# Sputter yield of a linear collision cascade

**Problem.** Ions of energy $E$ strike the flat surface of an elemental solid. Show that an isotropic linear collision cascade under a planar surface barrier $U_0$ gives the sputter yield

$$Y=\frac{3}{4\pi^2}\,\frac{\alpha\,S_n(E)}{C_0\,U_0},$$

define each quantity in it, and evaluate it for a model of 1 keV Ar⁺ on silicon at normal incidence.

## Conventions and premises

The solid has $N$ atoms per unit volume, and its surface is the plane $z=0$, with the depth $z$ increasing inwards. The polar angle $\theta$ of a moving atom is measured from the outward normal. The yield $Y$ is the mean number of target atoms emitted per incident ion, whatever their charge state.

Four energies must be kept apart: $E$ is the energy of the incident ion, $W$ the starting energy of a target atom struck by the ion, $\varepsilon$ the kinetic energy of any target atom moving inside the solid, and $T$ the energy transferred in one collision. The atom struck by the ion and all the atoms that it sets in motion, directly or indirectly, form one cascade. If $d\sigma_{\rm ion}$ is the cross-section for the ion to transfer an energy between $T$ and $T+dT$, the nuclear stopping cross-section is

$$S_n(E)=\int T\,d\sigma_{\rm ion}. \tag{1}$$

It has the dimension energy × area, and $NS_n$ is the mean energy that the ion gives to target atoms per unit path.

**P1. Random medium and elastic binary collisions.** The atoms are placed at random and move classically. On a path $dl$ an atom makes a collision of cross-section $d\sigma$ with probability $N\,d\sigma\,dl$. No energy goes to electrons, and none is spent in freeing an atom from its site in the bulk.

**P2. Linearity.** Every collision is between a moving particle and an atom at rest. Cascades therefore develop independently, and their contributions add.

**P3. Cross-section between target atoms.** An atom of energy $\varepsilon$ transfers an energy between $T$ and $T+dT$ to another target atom with the cross-section

$$d\sigma=C_0\,\frac{dT}{T},\qquad 0<T\le\varepsilon, \tag{2}$$

where $C_0$ is a constant area. The upper limit is $\varepsilon$ because the two masses are equal.

**P4. Locality and isotropy.** Let $F_D(z)\,dz$ be the mean energy per ion that the cascades deposit in the layer $dz$. At each energy $\varepsilon$, the path covered by cascade atoms is distributed over depth in proportion to the energy that their cascades deposit, and it is distributed uniformly over directions.

**P5. Planar barrier.** The cascades develop as in an unbounded medium, and the atoms that cross the plane $z=0$ outwards are the candidates for emission. At that plane they meet a potential step of height $U_0$, which exerts a force along the normal and none parallel to the surface.

**P6. Fully developed cascades.** The yield is taken in the limit $U_0/W\to0$ for the cascades that supply $F_D(0)$. Steps 1 to 6 do not use this premise, and Step 7 bounds the departure from the limit at finite $W$.

## Step 1. The quantity to be found

The total cross-section of Eq. (2) diverges at small $T$, but the mean energy lost per unit path is finite:

$$N\int_0^\varepsilon T\,\frac{C_0\,dT}{T}=NC_0\,\varepsilon .$$

We therefore describe a cascade by the path that its atoms cover and not by the number of its collisions. Define $\Psi(\varepsilon)\,d\varepsilon$ as the mean total path covered by all atoms of one cascade while their energies lie between $\varepsilon$ and $\varepsilon+d\varepsilon$. The function $\Psi$ has the dimension length/energy. By P2 no atom leaves a collision with more energy than the moving atom brought to it, so $\Psi$ vanishes for $\varepsilon>W$.

Steps 2 to 4 find $\Psi$. Steps 5 to 8 convert it into a number of atoms that pass the barrier.

## Step 2. Energy balance across a level

Fix a level $\varepsilon<W$ and call an atom fast if its energy exceeds $\varepsilon$, slow otherwise. A fast atom of energy $\varepsilon'$ that transfers $T$ leaves two atoms, with energies $T$ and $\varepsilon'-T$. Energy passes from the fast group to the slow group in two ways:

- the struck atom is slow, $T<\varepsilon$, and it takes the energy $T$ into the slow group;
- the incoming atom becomes slow, $T>\varepsilon'-\varepsilon$, and it takes the energy $\varepsilon'-T$ into the slow group.

Both may happen in the same collision, and the two amounts then add. By P1 and P3 the mean energy passed to the slow group per unit path of the fast atom is

$$NC_0\left[\int_0^{\varepsilon}T\,\frac{dT}{T}+\int_{\varepsilon'-\varepsilon}^{\varepsilon'}(\varepsilon'-T)\,\frac{dT}{T}\right]
=NC_0\left[\varepsilon+\varepsilon'\ln\frac{\varepsilon'}{\varepsilon'-\varepsilon}-\varepsilon\right]
=-NC_0\,\varepsilon'\ln\left(1-\frac{\varepsilon}{\varepsilon'}\right). \tag{3}$$

A slow atom cannot produce a fast one, so no energy returns. Since $-\ln(1-y)>y$ for $0<y<1$, the rate (3) exceeds $NC_0\varepsilon$. The fast group starts with the energy $W$, and it is therefore emptied after a mean total path shorter than $W/(NC_0\varepsilon)$. The collisions are elastic, so the whole of $W$ crosses the level, and crosses it once. Multiplying the rate (3) by the path $\Psi(\varepsilon')\,d\varepsilon'$ and summing over the fast atoms gives

$$W=-NC_0\int_\varepsilon^W\Psi(\varepsilon')\,\varepsilon'\ln\left(1-\frac{\varepsilon}{\varepsilon'}\right)d\varepsilon' \qquad\text{for every } 0<\varepsilon<W. \tag{4}$$

This integral equation determines $\Psi$.

## Step 3. Solution by Laplace transformation

Introduce the logarithmic energy $u=\ln(W/\varepsilon)$ and a dimensionless function $g$ by

$$\Psi(\varepsilon)=\frac{W}{NC_0\,\varepsilon^2}\,g(u). \tag{5}$$

With $u'=\ln(W/\varepsilon')$ we have $|d\varepsilon'|=\varepsilon'\,du'$ and $\varepsilon/\varepsilon'=e^{-(u-u')}$. The factors $W$, $N$ and $C_0$ cancel, and Eq. (4) becomes a convolution:

$$1=\int_0^u g(u')\,K(u-u')\,du',\qquad K(v)=-\ln\left(1-e^{-v}\right)=\sum_{n=1}^\infty\frac{e^{-nv}}{n}. \tag{6}$$

Write $\hat g(s)=\int_0^\infty e^{-su}g(u)\,du$ for the Laplace transform, with $s>0$. The series for $K$ has positive terms and may be transformed term by term:

$$\hat K(s)=\sum_{n=1}^\infty\frac{1}{n(n+s)}=\frac{h(s)}{s},\qquad
h(s)=\sum_{n=1}^\infty\left(\frac1n-\frac1{n+s}\right)=\psi(1+s)+\gamma_E. \tag{7}$$

Here $\psi$ is the digamma function and $\gamma_E$ is Euler's constant. Both $g$ and $K$ are non-negative, so the convolution theorem applies and turns Eq. (6) into $1/s=\hat g\,\hat K$. Hence

$$\hat g(s)=\frac{1}{h(s)}. \tag{8}$$

## Step 4. Inversion

The poles of $\hat g$ are the zeros of $h$. The series (7) gives

$$\operatorname{Im}h(s)=\operatorname{Im}s\,\sum_{n=1}^\infty\frac1{|n+s|^2},\qquad h'(s)=\sum_{n=1}^\infty\frac1{(n+s)^2}.$$

By the first relation every zero is real. By the second, $h$ increases along the real axis between its poles, which lie at $s=-1,-2,\dots$ To the right of $-1$ there is thus a single zero, $s=0$. Between two neighbouring poles $h$ rises from $-\infty$ to $+\infty$ and has one simple zero. Write the zeros as $s=-q_k$, with

$$q_0=0,\qquad k<q_k<k+1\quad(k=1,2,\dots).$$

The residue of $1/h$ at $-q_k$ is $r_k=1/h'(-q_k)$, which is positive. For the zero at the origin,

$$r_0=\left(\sum_{n=1}^\infty\frac1{n^2}\right)^{-1}=\frac{6}{\pi^2}. \tag{9}$$

For $k\ge1$ put $\delta=q_k-k$. The terms $n=k$ and $n=k+1$ of $h'$ contribute $\delta^{-2}+(1-\delta)^{-2}\ge8$, so $r_k<1/8$. Numerical solution of $h(-q)=0$ gives $q_1$ = 1.567 with $r_1$ = 0.106, and $q_2$ = 2.628 with $r_2$ = 0.0892.

Close the Bromwich inversion contour to the left along the lines $\operatorname{Im}s=\pm n$ and $\operatorname{Re}s=-n$, with $n$ a large integer. The reflection formula of the digamma function gives

$$h(s)=\psi(-s)+\gamma_E-\pi\cot\pi s .$$

On the horizontal sides the cotangent is bounded, and on the left side it is purely imaginary, while the real part of $\psi(-s)$ grows as $\ln|s|$. Thus $|h|$ grows at least as fast as $\ln n$ on all three sides, and for $u>0$ their contributions to the integral of $e^{su}/h(s)$ vanish as $n\to\infty$. The residue theorem leaves

$$g=\frac{6}{\pi^2}+\sum_{k=1}^\infty r_k\,x^{q_k},\qquad x=e^{-u}=\frac{\varepsilon}{W}. \tag{10}$$

With $r_k<1/8$ and $q_k>k$, the sum is bounded by a geometric series:

$$0<g-\frac{6}{\pi^2}<\frac18\,\frac{x}{1-x}.$$

For $\varepsilon/W\to0$, therefore,

$$\Psi(\varepsilon)\to\frac{6}{\pi^2}\,\frac{W}{NC_0\,\varepsilon^2}. \tag{11}$$

The path spectrum at low energy falls as $\varepsilon^{-2}$ and is proportional to the energy put into the cascade. As a check, insert a constant $g$ in Eq. (6) and let $u\to\infty$. The constant must be the reciprocal of $\int_0^\infty K\,dv=\sum n^{-2}=\pi^2/6$, in agreement with Eq. (9).

**A sum rule.** Step 7 needs one more property of the residues. Transforming the positive series (10) term by term and comparing with Eq. (8) gives

$$\frac1{h(s)}=\frac{r_0}{s}+\sum_{k=1}^\infty\frac{r_k}{s+q_k}$$

for $s>0$. The series then converges at every $s$ other than its poles, and the identity extends there by analytic continuation. At $s=-1$ the function $h$ has a pole, so the left side is zero, and

$$\sum_{k=1}^\infty\frac{r_k}{q_k-1}=r_0. \tag{12}$$

## Step 5. From path length to crossings of the surface

Suppose first that all cascades have the same starting energy $W$. One cascade deposits the energy $W$ and covers the path $\Psi\,d\varepsilon$, so the path per unit deposited energy is $\Psi\,d\varepsilon/W$. By P4, the path per ion covered in the layer $dz$, with energy in $d\varepsilon$ and direction in the solid angle $d\Omega$, is

$$F_D(z)\,dz\;\frac{\Psi(\varepsilon)\,d\varepsilon}{W}\;\frac{d\Omega}{4\pi}.$$

An atom that crosses a thin layer at the angle $\theta$ covers the path $dz/|\cos\theta|$ in it. The number of crossings is the total path divided by this path per crossing. At $z=0$ and for outward directions, $\cos\theta>0$, Eq. (5) then gives the number of crossings per ion:

$$d^2n=\frac{F_D(0)}{NC_0}\,\frac{g}{\varepsilon^2}\,\cos\theta\;d\varepsilon\,\frac{d\Omega}{4\pi}. \tag{13}$$

The factor $\cos\theta$ comes from counting passages through a plane; the motion inside the solid is isotropic.

## Step 6. Passage over the barrier

By P5 the momentum parallel to the surface is conserved, and the step must be climbed with the kinetic energy of the normal motion. An atom escapes if

$$\varepsilon\cos^2\theta>U_0. \tag{14}$$

For $\varepsilon>U_0$ this defines a cone about the normal, $\mu>\sqrt{U_0/\varepsilon}$, where $\mu=\cos\theta$. Integration over the azimuth gives $d\Omega=2\pi\,d\mu$, and the angular integral of Eq. (13) over the cone is

$$\int_{\rm cone}\cos\theta\,\frac{d\Omega}{4\pi}=\frac12\int_{\sqrt{U_0/\varepsilon}}^1\mu\,d\mu=\frac14\left(1-\frac{U_0}{\varepsilon}\right).$$

The yield from cascades of starting energy $W>U_0$ is therefore

$$Y_W=\frac{F_D(0)}{4NC_0}\int_{U_0}^W g\left(1-\frac{U_0}{\varepsilon}\right)\frac{d\varepsilon}{\varepsilon^2}.$$

Put $\eta=U_0/W$ and use $x=\varepsilon/W$, so that $d\varepsilon/\varepsilon^2=\eta\,dx/(U_0x^2)$. Then

$$Y_W=\frac{r_0}{8}\,\frac{F_D(0)}{NC_0U_0}\,R(\eta),\qquad
R(\eta)=\frac{2\eta}{r_0}\int_\eta^1 g\left(1-\frac{\eta}{x}\right)\frac{dx}{x^2}. \tag{15}$$

A cascade with $W\le U_0$ contains no atom that satisfies Eq. (14), so $R=0$ for $\eta\ge1$.

## Step 7. The limit of fully developed cascades

The integral in Eq. (15) reaches up to $x=1$, where the limiting form (11) does not hold, so we insert the full series (10). Its constant term contributes to $R$

$$2\eta\int_\eta^1\left(\frac1{x^2}-\frac{\eta}{x^3}\right)dx=2(1-\eta)-(1-\eta^2)=(1-\eta)^2 .$$

The remaining terms contribute a positive amount. To bound it, replace the factor $1-\eta/x$ by 1 and lower the limit of integration to zero, which is allowed because $q_k>1$. The amount is then less than

$$\frac{2\eta}{r_0}\sum_{k=1}^\infty r_k\int_0^1x^{q_k-2}\,dx=\frac{2\eta}{r_0}\sum_{k=1}^\infty\frac{r_k}{q_k-1}=2\eta ,$$

where the sum rule (12) was used in the last equality. Since $(1-\eta)^2+2\eta=1+\eta^2$,

$$(1-\eta)^2<R(\eta)<1+\eta^2\qquad(0<\eta<1). \tag{16}$$

Both bounds tend to 1 as $\eta\to0$, and so does $R$.

An ion starts cascades with a range of energies $W$. By P2 their yields add, each in proportion to its share of $F_D(0)$. Denote the average with these shares as weights by $\langle\;\rangle$. With $r_0/8=3/(4\pi^2)$, Eq. (15) becomes

$$Y=\frac{3}{4\pi^2}\,\frac{F_D(0)}{NC_0U_0}\,\langle R\rangle. \tag{17}$$

Under P6, $\langle R\rangle\to1$. The yield then depends on the energy deposited at the surface and not on how that energy was divided among the cascades.

## Step 8. The deposited energy and the result

Both $F_D(0)$ and $NS_n(E)$ are energies per unit length. Their ratio defines the dimensionless factor $\alpha$:

$$F_D(0)=\alpha\,N\,S_n(E). \tag{18}$$

The quantity $NS_n(E)$ is the rate at which the entering ion gives up energy, whereas $F_D(0)$ is the density in which energy is finally deposited at the surface. The factor $\alpha$ thus contains the transport of energy by the ion and by the recoils, together with the effect of the angle of incidence. It is an input to the yield formula. Inserting Eq. (18) in Eq. (17), with $\langle R\rangle=1$, gives

$$\boxed{\,Y=\frac{3}{4\pi^2}\,\frac{\alpha\,S_n(E)}{C_0\,U_0}\,} \tag{19}$$

under the premises P1 to P6.

The numerical factor is the product of $6/\pi^2$ from the energy balance of the cascade, $1/4$ from the isotropic flux through a plane, and $1/2$ from the escape cone integrated over the $\varepsilon^{-2}$ spectrum. The density $N$ has cancelled, because the deposited energy per unit depth is proportional to $N$ at fixed $\alpha$ and the path per unit energy to $1/N$. The yield is dimensionless, since $S_n$ and $C_0U_0$ are both energy × area.

For the assumed model value $C_0$ = 1.8 Å², the coefficient is $3/(4\pi^2C_0)$ = 0.0422 Å⁻². With $S_n$ in eV Å² and $U_0$ in eV, Eq. (19) then reads

$Y$ ≈ 0.042 $\alpha S_n/U_0$.

This coefficient belongs to the chosen $C_0$ and scales as $1/C_0$.

## Step 9. Check by integration outside the solid

An emitted atom has the energy $\varepsilon_{\rm o}=\varepsilon-U_0$ and a polar angle $\theta_{\rm o}$ fixed by the conservation of parallel momentum:

$$\varepsilon\sin^2\theta=\varepsilon_{\rm o}\sin^2\theta_{\rm o}.$$

Differentiating at fixed energy, with the azimuth unchanged, gives $\varepsilon\cos\theta\,d\Omega=\varepsilon_{\rm o}\cos\theta_{\rm o}\,d\Omega_{\rm o}$. The escape cone maps onto the whole outer hemisphere. With $g=r_0$ and Eq. (18), Eq. (13) becomes

$$\frac{d^2Y}{d\varepsilon_{\rm o}\,d\Omega_{\rm o}}=\frac{r_0\,\alpha S_n}{4\pi C_0}\,\frac{\varepsilon_{\rm o}}{(\varepsilon_{\rm o}+U_0)^3}\,\cos\theta_{\rm o}. \tag{20}$$

The integral of $\cos\theta_{\rm o}$ over the hemisphere is $\pi$, and

$$\int_0^\infty\frac{\varepsilon_{\rm o}\,d\varepsilon_{\rm o}}{(\varepsilon_{\rm o}+U_0)^3}=\frac1{2U_0}.$$

The total is $r_0\alpha S_n/(8C_0U_0)$, which is Eq. (19). Equation (20) also shows that the emission follows a cosine law. Its derivative with respect to $\varepsilon_{\rm o}$ is proportional to $U_0-2\varepsilon_{\rm o}$, so the energy spectrum peaks at $U_0/2$.

## Numerical illustration: 1 keV Ar⁺ on a model of silicon

**Model.** The ion has the mass $M_1$ = 39.95 amu and the target atoms have $M_2$ = 28.09 amu. Besides the assumed $C_0$ = 1.8 Å², we assume a barrier $U_0$ = 4.5 eV and a factor $\alpha$ = 0.2 for normal incidence. Between the ion and a target atom at distance $r$ we assume the repulsive potential $V=A/r^2$, with the assumed strength $A$ = 100 eV Å². The results below are those of this model and are not measured properties of silicon.

**Kinematics.** The energy of relative motion and the largest energy transfer in an elastic collision are

$$E_r=\frac{M_2}{M_1+M_2}\,E,\qquad T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E .$$

A deflection $\Theta$ in the centre-of-mass frame transfers $T=T_m\sin^2(\Theta/2)$. In a head-on collision the particles approach to the distance $d=\sqrt{A/E_r}$.

**Deflection.** At the impact parameter $b$ the turning point is $\rho=\sqrt{b^2+d^2}$, and the classical deflection integral is

$$\Theta=\pi-2\int_{\rho}^\infty\frac{b\,dr}{r^2\sqrt{1-\rho^2/r^2}}=\pi(1-w),\qquad w=\frac{b}{\rho}.$$

The substitution $y=\rho/r$ reduces the integral to $w\int_0^1dy/\sqrt{1-y^2}=\pi w/2$. The energy transfer is therefore $T=T_m\cos^2(\pi w/2)$.

**Stopping cross-section.** From $b^2=d^2w^2/(1-w^2)$ we obtain

$$d\sigma_{\rm ion}=2\pi b\,db=\pi d^2\,\frac{2w\,dw}{(1-w^2)^2}.$$

Since $d^2T_m=4AM_1/(M_1+M_2)$, Eq. (1) gives

$$S_n=4\pi J\,A\,\frac{M_1}{M_1+M_2},\qquad J=\int_0^1\frac{2w\cos^2(\pi w/2)}{(1-w^2)^2}\,dw. \tag{21}$$

For this potential $S_n$ is independent of $E$. To evaluate $J$, integrate by parts with $2w/(1-w^2)^2$ as the derivative of $1/(1-w^2)$. The boundary term is $-1$. Splitting $1/(1-w^2)$ into partial fractions then gives

$$J=-1+\frac\pi2\int_0^1\frac{\sin\pi w}{1-w^2}\,dw=\frac\pi2\left[\operatorname{Si}(\pi)-\frac12\operatorname{Si}(2\pi)\right]-1,$$

where $\operatorname{Si}(y)=\int_0^y(\sin t/t)\,dt$ is the sine integral.

**Values.**

| Quantity | Value |
|---|---|
| Relative energy $E_r$ | 413 eV |
| Largest transfer $T_m$ | 970 eV |
| Head-on distance $d$ | 0.492 Å |
| Integral $J$ | 0.795 |
| Stopping cross-section $S_n$ | 587 eV Å² |
| $\alpha S_n/U_0$ | 26.1 Å² |
| Peak of the emitted spectrum, $U_0/2$ | 2.25 eV |

Equation (19) gives

$Y$ = 0.0422 Å⁻² × 26.1 Å² = **1.10 atoms per ion**.

**Effect of the finite ion energy.** The starting energies cannot exceed $T_m$, so $\eta$ is at least $\eta_m=U_0/T_m$ = 0.00464. To apply Eq. (17) without P6, assume that the cascades share $F_D(0)$ as the transfers $T=W$ share $S_n$ at the incident energy. The weight of the interval $dw$ is then the integrand of $J$ times $dw/J$, and $\eta=\eta_m/\cos^2(\pi w/2)$. Cascades contribute for $\eta<1$, that is for $w<w_1=(2/\pi)\arccos\sqrt{\eta_m}$ = 0.957. Averaging the bounds (16) gives

$$\frac1J\int_0^{w_1}(1-\eta)^2\,\frac{2w\cos^2(\pi w/2)}{(1-w^2)^2}\,dw<\langle R\rangle<\frac1J\int_0^{w_1}(1+\eta^2)\,\frac{2w\cos^2(\pi w/2)}{(1-w^2)^2}\,dw .$$

Numerical integration places $\langle R\rangle$ between 0.829 and 0.955. With this weighting the model's yield at 1 keV lies between 0.913 and 1.05 atoms per ion, below the value of 1.10 atoms per ion that Eq. (19) gives for fully developed cascades.

The plot below shows these two bounds and the yield of Eq. (19) against the ion energy $E$, with the same weighting and with $C_0$ = 1.8 Å², $U_0$ = 4.5 eV, $\alpha$ = 0.2 and $A$ = 100 eV Å² held fixed. Equation (19) gives a horizontal line, because $S_n$ is independent of $E$ for this potential. Both bounds lie well below that line at low energy and approach it as $E$ rises and the cascades become fully developed, as P6 requires.

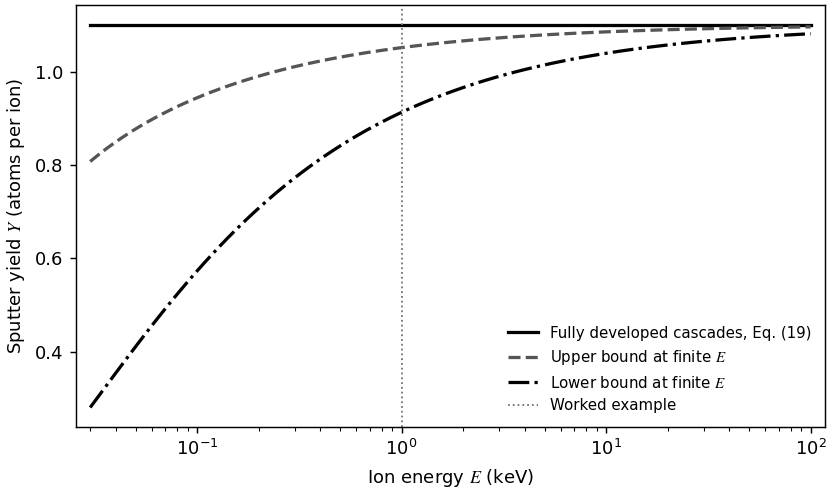

